Three frozen wavefunctions for two electrons sharing one lattice distortion, in a continuum model with a slow, classical lattice. C puts both electrons in the single-polaron orbital, A adds a simple preference for opposite sides, and B is a fully correlated state. The only knob is $s$, which shrinks or swells a shape without altering it. Energies are in units of $2|E_1|$, the binding of two separate polarons.

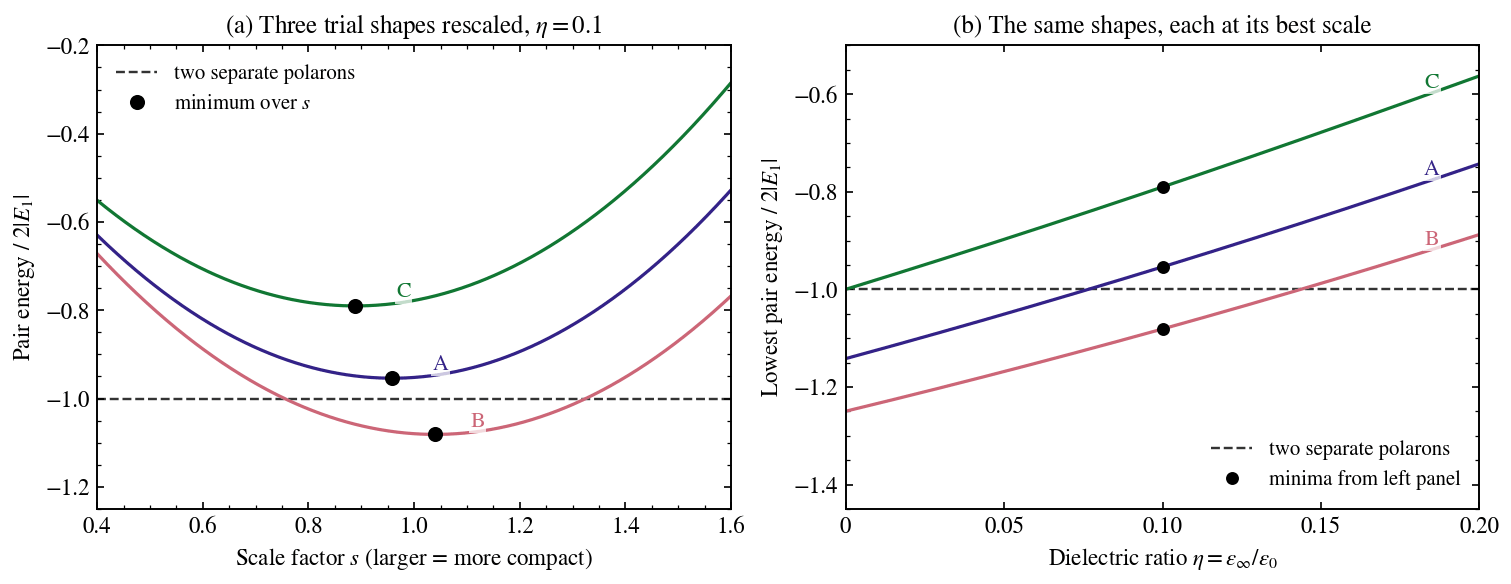

In (a), B is the only shape whose black dot lies to the right of $s=1$. It wants to shrink, while the other two want to swell, at the same $\eta$.

Idea: B was optimised at a larger $\eta$, where the repulsion is stronger. At $\eta=0.1$ it is too big for the job.

Quick test. Kinetic energy scales as $s^2$ and the Coulomb terms as $s$, so

$$E(s)=Ts^2-gs,\qquad E_{\min}=-Ts_{\rm best}^2,$$

with $T$ the kinetic energy at $s=1$ and $g$ the net attraction. I optimised B exactly at its binding threshold, where $E=-1$ and, by the virial theorem, $E=-T$. So $T=1$, and the depth should be the square of the dot's position. I read $s_{\rm best}\approx1.04$, hence $-1.04^2\approx-1.08$. The height of the dot agrees.

This also tells me where to find B's original $\eta$: $s_{\rm best}=1$ requires a depth of $-1$, so it is where B meets the dashed line in (b). That lies to the right of the dots, as the idea needs. C has $T=1$ too, and its meeting point is the left edge: it was made for $\eta=0$, so at 0.1 it swells.

What the knob does, then: it corrects size. Set it badly, outside B's two crossings in (a), and a binding shape looks unbound. Set it perfectly, and C still fails to bind anywhere in (b). That takes a different shape, with the electrons avoiding each other.